## Evjen cluster sums and the constant potential offset

### Premises and conventions

A crystal is modelled by fixed point charges that repeat on a lattice of vectors $\mathbf R$ with primitive cell volume $v$. SI units are used. The crystal is built from identical finite units, one per lattice vector. A unit holds charges $q_i$ at positions $\mathbf s_i$ measured from its own origin, with $s_i=|\mathbf s_i|$. An ion shared by several units is divided among them, and the copies of the unit add up to the full charge on every site.

The unit satisfies three conditions:

$$\sum_i q_i=0,\qquad \sum_i q_i\mathbf s_i=0,\qquad \sum_i q_i\left(3s_{i\alpha}s_{i\beta}-s_i^2\delta_{\alpha\beta}\right)=0. \tag{1}$$

It is thus neutral, and it has no dipole and no traceless quadrupole. Its second radial moment

$$M=\sum_i q_i s_i^2 \tag{2}$$

is left free. The potential of one unit, with its zero at infinity, is

$$\varphi(\mathbf r)=\frac{1}{4\pi\varepsilon_0}\sum_i\frac{q_i}{|\mathbf r-\mathbf s_i|}, \tag{3}$$

and the sum over units is $V(\mathbf r)=\sum_{\mathbf R}\varphi(\mathbf r-\mathbf R)$. The Ewald potential $V_{\rm E}$ is defined as the lattice-periodic solution of Poisson's equation for the same charges whose average over a cell is zero. The claim to be derived is

$$V(\mathbf r)=V_{\rm E}(\mathbf r)-\frac{M}{6\varepsilon_0 v}. \tag{4}$$

### Step 1: the sum converges absolutely

Let $r=|\mathbf r|$ be at least twice the largest $s_i$, and let $u_i$ be the cosine of the angle between $\mathbf r$ and $\mathbf s_i$. The Legendre expansion reads

$$\frac{1}{|\mathbf r-\mathbf s_i|}=\frac1r+\frac{s_iu_i}{r^2}+\frac{s_i^2(3u_i^2-1)}{2r^3}+\sum_{l\ge3}\frac{s_i^l}{r^{l+1}}P_l(u_i). \tag{5}$$

After multiplication by $q_i$ and summation over $i$, the first three terms vanish by the three conditions (1). Since $|P_l|\le1$ and $s_i/r\le 1/2$, the last sum is at most $2s_i^3/r^4$ in magnitude. Hence

$$|\varphi(\mathbf r)|\le\frac{K}{r^4},\qquad K=\frac{1}{2\pi\varepsilon_0}\sum_i|q_i|s_i^3. \tag{6}$$

The number of lattice vectors in a shell of fixed thickness grows as $R^2$, so the distant units contribute at most a constant times $\sum_R R^2/R^4$, which converges. The lattice sum therefore converges absolutely at every point that carries no ion. Its value does not depend on the order in which complete units are added, nor on the shape of the growing cluster.

### Step 2: the result differs from the Ewald potential by a constant

Shifting $\mathbf r$ by a lattice vector merely reorders the sum, so $V$ is periodic. In a bounded region, set aside the finitely many units near it. The rest of the sum converges uniformly there by (6), and each of its terms is harmonic. A uniform limit of harmonic functions is harmonic. The units set aside supply the ionic singularities, so $V$ solves Poisson's equation for the crystal charges.

$V_{\rm E}$ solves the same equation with the same singularities. The difference $V-V_{\rm E}$ thus extends to a function that is harmonic everywhere. It is also periodic, hence bounded, and by Liouville's theorem a bounded harmonic function on all space is a constant $C$:

$$V(\mathbf r)=V_{\rm E}(\mathbf r)+C. \tag{7}$$

Because $V_{\rm E}$ has zero average, $C$ is the cell average of $V$.

### Step 3: the cell average becomes an integral over all space

The function $|\varphi|$ is integrable over all space: its singularities $1/|\mathbf r-\mathbf s_i|$ are integrable in three dimensions, and (6) controls large distances. By Fubini's theorem the sum and the integral may be exchanged. The translated cells fill space once, so

$$C=\frac1v\int_{\rm cell}\sum_{\mathbf R}\varphi(\mathbf r-\mathbf R)\,d^3r=\frac1v\int_{\rm all\ space}\varphi(\mathbf r)\,d^3r. \tag{8}$$

The last integral is the limit of integrals over balls of radius $S$ centred on the unit's origin. Take $S$ larger than every $s_i$. The average of $1/|\mathbf r-\mathbf s_i|$ over a spherical shell of radius $r$ is $1/s_i$ for $r<s_i$ and $1/r$ for $r>s_i$. Therefore

$$\int_{r<S}\frac{d^3r}{|\mathbf r-\mathbf s_i|}=4\pi\left[\int_0^{s_i}\frac{r^2}{s_i}\,dr+\int_{s_i}^{S}r\,dr\right]=2\pi S^2-\frac{2\pi}{3}s_i^2. \tag{9}$$

Multiply by $q_i/(4\pi\varepsilon_0)$ and sum. The term in $S^2$ drops out by neutrality, which leaves

$$\int_{\rm all\ space}\varphi\,d^3r=-\frac{1}{6\varepsilon_0}\sum_iq_is_i^2=-\frac{M}{6\varepsilon_0}. \tag{10}$$

Equations (7), (8) and (10) give (4), with $C=-M/(6\varepsilon_0v)$.

At an ion's own site, subtract that ion's full Coulomb term from both $V$ and $V_{\rm E}$ and let $\mathbf r$ approach the site. The same constant $C$ relates the two site potentials.

### Step 4: what depends on the unit

Moving the unit's origin by $\mathbf d$ changes $M$ to

$$\sum_iq_i|\mathbf s_i-\mathbf d|^2=M-2\mathbf d\cdot\sum_iq_i\mathbf s_i+d^2\sum_iq_i=M. \tag{11}$$

The offset thus belongs to the unit and not to the choice of its origin. Two different units for the same crystal, with moments $M_1$ and $M_2$, give potentials that differ by

$$V_2-V_1=-\frac{M_2-M_1}{6\varepsilon_0v}. \tag{12}$$

The electric field is the same for both. Let a defect add charges $\delta q_j$ at positions $\mathbf r_j$ in the frozen lattice. Their energy in the embedding potential is $W=\sum_j\delta q_jV(\mathbf r_j)$, and a change of unit alters it by

$$W_2-W_1=(V_2-V_1)\sum_j\delta q_j. \tag{13}$$

The energy of a neutral rearrangement is unaffected, whereas that of a change in total charge shifts with the unit.

### Evjen units of SrTiO₃

Let the cubic perovskite have lattice constant $a$, so $v=a^3$, and ionic charges $z_{\rm Sr}e$, $z_{\rm Ti}e$ and $z_{\rm O}e$ with $z_{\rm Sr}+z_{\rm Ti}+3z_{\rm O}=0$. An Evjen unit is a cube of edge $a$ in which an ion on a face counts one half, on an edge one quarter and at a corner one eighth. Two such cubes are used.

**Unit A, centred on Ti.** Six half O ions lie at distance $a/2$, and eight eighths of Sr lie at squared distance $3a^2/4$:

$$M_A=e\left[6\,\frac{z_{\rm O}}2\,\frac{a^2}4+8\,\frac{z_{\rm Sr}}8\,\frac{3a^2}4\right]=\frac{3ea^2}{4}\left(z_{\rm Sr}+z_{\rm O}\right). \tag{14}$$

A cluster of these cubes has SrO outer layers.

**Unit B, centred on Sr.** Twelve quarter O ions lie at squared distance $a^2/2$, and eight eighths of Ti lie at squared distance $3a^2/4$:

$$M_B=e\left[12\,\frac{z_{\rm O}}4\,\frac{a^2}2+8\,\frac{z_{\rm Ti}}8\,\frac{3a^2}4\right]=\frac{3ea^2}{4}\left(z_{\rm Ti}+2z_{\rm O}\right)=-M_A. \tag{15}$$

The last equality follows from neutrality. A cluster of these cubes has TiO₂ outer layers.

Both units are neutral. Inversion symmetry removes the dipole. Mirror planes remove the off-diagonal quadrupole components, and cubic rotations make the diagonal ones equal, so that the traceless quadrupole vanishes. Conditions (1) hold, and with the charge number $\lambda=z_{\rm Sr}+z_{\rm O}$ of a full SrO layer per surface cell, (4) gives

$$C_A=-\frac{\lambda e}{8\varepsilon_0a},\qquad C_B=+\frac{\lambda e}{8\varepsilon_0a}. \tag{16}$$

For the charge numbers $+2$, $+4$ and $-2$ the layers are neutral, $\lambda=0$, and both offsets vanish. For any other neutral set with $\lambda\ne0$ the two terminations give different potentials.

### Numerical illustration: the potential at a Ti site

The compiled room-temperature lattice constant of SrTiO₃ is $a=$ 3.905 Å (listed by Yubo Zhang 2017). The model's charge numbers are assumed to be $z_{\rm Sr}=$ 2 and $z_{\rm Ti}=$ 2.2; neutrality then gives $z_{\rm O}=$ -1.4 and $\lambda=$ 0.6. The potentials below belong to this model.

**Ewald value.** Lengths are measured in $a$, and potentials in $U=e/(4\pi\varepsilon_0a)=$ 3.69 V. For a simple cubic lattice of unit charges in a uniform neutralising background, Ewald's method with Gaussians $e^{-\pi r^2}$ gives

$$\psi(\mathbf x)=\sum_{\mathbf n}\frac{\operatorname{erfc}(\sqrt\pi|\mathbf x-\mathbf n|)}{|\mathbf x-\mathbf n|}+\sum_{\mathbf m\ne0}\frac{e^{-\pi m^2}}{\pi m^2}\cos(2\pi\mathbf m\cdot\mathbf x)-1, \tag{17}$$

where $\mathbf n$ and $\mathbf m$ have integer components. The cell average of the first sum is $4\pi\int_0^\infty r\operatorname{erfc}(\sqrt\pi r)\,dr=1$, and that of the second is zero, so $\psi$ has zero average. At a lattice site the ion's own term $1/r$ is removed. Since $[\operatorname{erfc}(\sqrt\pi r)-1]/r\to-2$ as $r\to0$, the site value $\psi_0$ is (17) at $\mathbf x=0$ with the term $\mathbf n=0$ replaced by $-2$. The backgrounds of the ionic sublattices cancel by neutrality, and

$$V_{\rm E}({\rm Ti})=U\left[z_{\rm Ti}\psi_0+z_{\rm Sr}\,\psi(\tfrac12,\tfrac12,\tfrac12)+3z_{\rm O}\,\psi(\tfrac12,0,0)\right], \tag{18}$$

which equals -27.45 V.

**Direct cluster sums.** Take a cube of $7\times7\times7$ units A, and a cube of $6\times6\times6$ units B, each centred on the Ti site considered. The symmetry of each cube makes all equivalent fractions of an ion species in the unit contribute equally to the total at the centre. One representative position per species, carrying its whole charge in the unit, therefore suffices:

$$V_A^{\rm cl}=U\sum_{\mathbf n}\left[\frac{z_{\rm Ti}}{|\mathbf n|}+\frac{z_{\rm Sr}}{|\mathbf n+(\frac12,\frac12,\frac12)|}+\frac{3z_{\rm O}}{|\mathbf n+(\frac12,0,0)|}\right], \tag{19}$$

$$V_B^{\rm cl}=U\sum_{\mathbf m}\left[\frac{z_{\rm Ti}}{|\mathbf m+(1,1,1)|}+\frac{z_{\rm Sr}}{|\mathbf m+(\frac12,\frac12,\frac12)|}+\frac{3z_{\rm O}}{|\mathbf m+(1,1,\frac12)|}\right]. \tag{20}$$

The components of $\mathbf n$ run from $-3$ to 3 and those of $\mathbf m$ from $-3$ to 2. The Ti term with zero denominator, which is the central ion itself, is omitted.

| Outer layers | Offset $C$ (V) | $V_{\rm E}+C$ at Ti (V) | Finite cluster at Ti (V) |
|---|---:|---:|---:|
| SrO | -3.48 | -30.92 | -30.84 |
| TiO₂ | 3.48 | -23.97 | -23.91 |

For both terminations the finite cluster differs from the infinite sum by less than one twentieth of $|C|$. Going from SrO to TiO₂ outer layers raises the limiting potential by $C_B-C_A=$ 6.95 V. By (13), the embedding contribution to removing one electron from the frozen cluster then rises by 6.95 eV, while that of a neutral rearrangement stays the same.

The limiting potentials of the two terminations lie symmetrically about the Ewald value and meet it at $z_{\rm Ti}=4$, where the layers are neutral. They are plotted for the Ti site against $z_{\rm Ti}$, with $z_{\rm Sr}=$ 2 and $a=$ 3.905 Å held fixed and $z_{\rm O}$ set by neutrality.

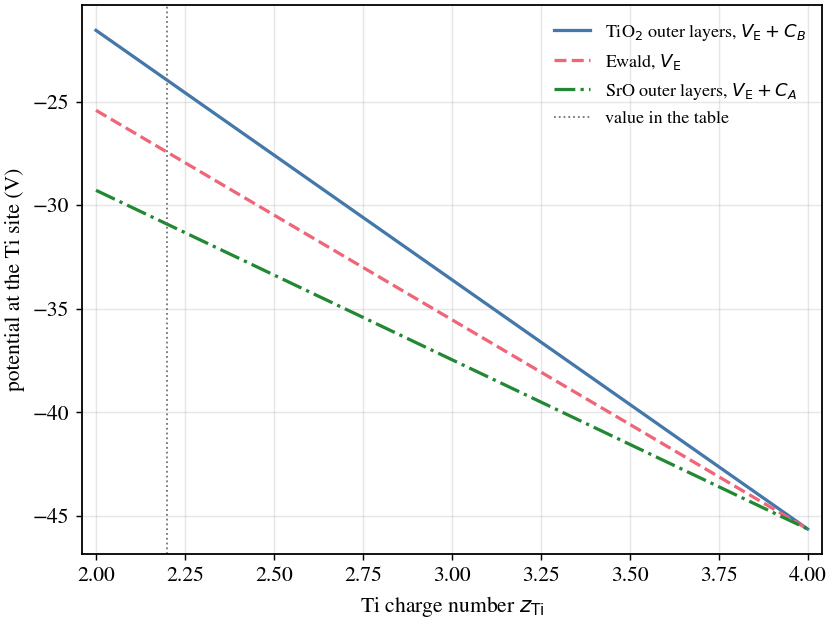

